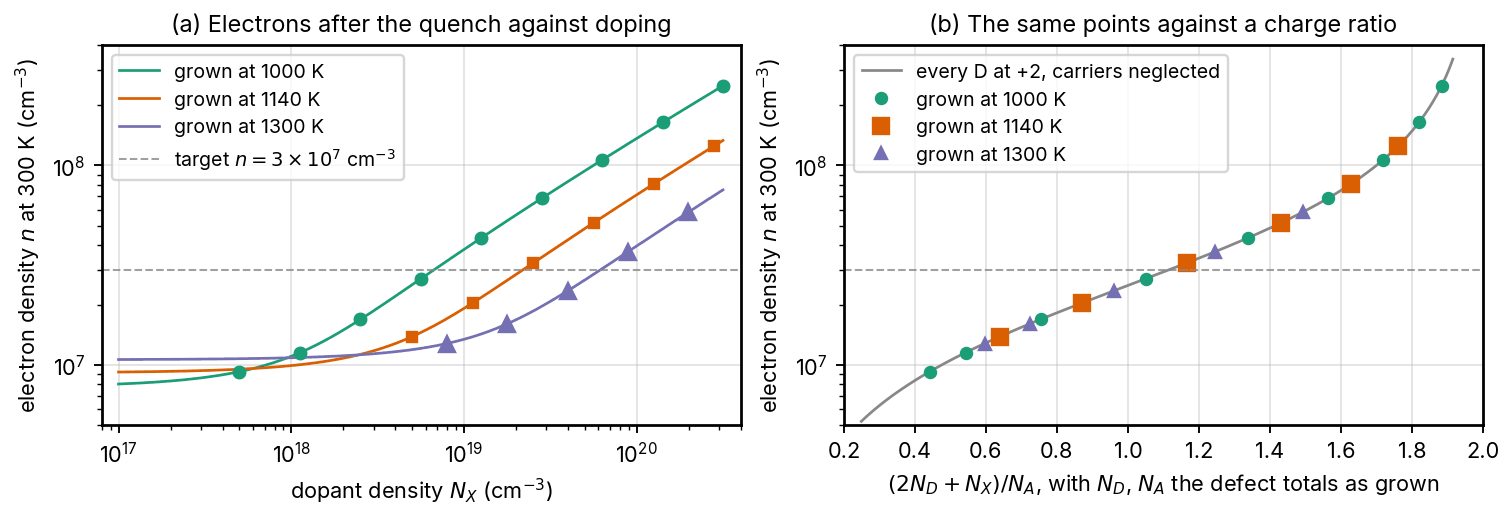

**Choosing the doping for a quenched crystal.** In a compensated semiconductor, the dopant density needed for a given electron density $n$ depends on how the crystal was grown. The example is a model semiconductor with a native donor D (charge up to +2), a native acceptor A (charge down to −2) and a dopant X that always gives up one electron. Defect densities are calculated in equilibrium at the growth temperature. The quench to 300 K freezes the totals $N_D$ and $N_A$, while electrons redistribute among the defects.

*Reading off the doping.* In panel (a), follow the dashed target line to the curve for the available growth temperature, then drop to the axis. For growth at 1140 K this gives $N_X \approx 2.2\times10^{19}$ cm⁻³. The crossings on either side show the cost of heat: growth at 1300 K needs about nine times the dopant that growth at 1000 K does. If the purpose is to reach the target with the least dopant in the crystal, the coolest growth is the best of the three.

*What the dopant pays for.* In panel (b) the three series merge into one curve. Free carriers are so few that charge balance at 300 K reduces to

$$\frac{2N_D+N_X}{N_A}=\bar z_A ,$$

where $\bar z_A$ is the mean number of electrons held per acceptor. This number fixes the Fermi level, and with it $n$. The target therefore demands the same charge ratio whatever the growth temperature; its value lies below the point where the dashed line meets the grey curve. At the target, native donors supply only a few percent of the positive charge, so dividing $N_X$ by this ratio gives $N_A \approx 2\times10^{19}$ cm⁻³ for growth at 1140 K. Hotter growth leaves more acceptors to fill, and the doping must rise with them.

*Tolerance to doping errors.* Between the teal markers on either side of the target, $N_X$ grows by a factor of 2.24 but $n$ only by 1.6. The slope is

$$\frac{\ln 1.6}{\ln 2.24}\approx 0.58 ,$$

so a 10% doping error shifts $n$ by about 6%. The response is weak because added donors raise the Fermi level during growth, which favours the formation of more charged acceptors. The dopant partly creates its own compensation.

*Tolerance to growth temperature.* At the doping chosen for 1140 K, the outer curves in panel (a) differ by more than a factor of three in $n$. Where growth temperature is poorly controlled and a lower electron density is acceptable, a better setting is the narrow waist where the curves cross. There $n$ is close to $10^7$ cm⁻³, and the three growth temperatures give nearly the same result. To the left of the waist their order is reversed, and hotter growth yields more electrons.

Run time: the run behind this needed 0.1 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
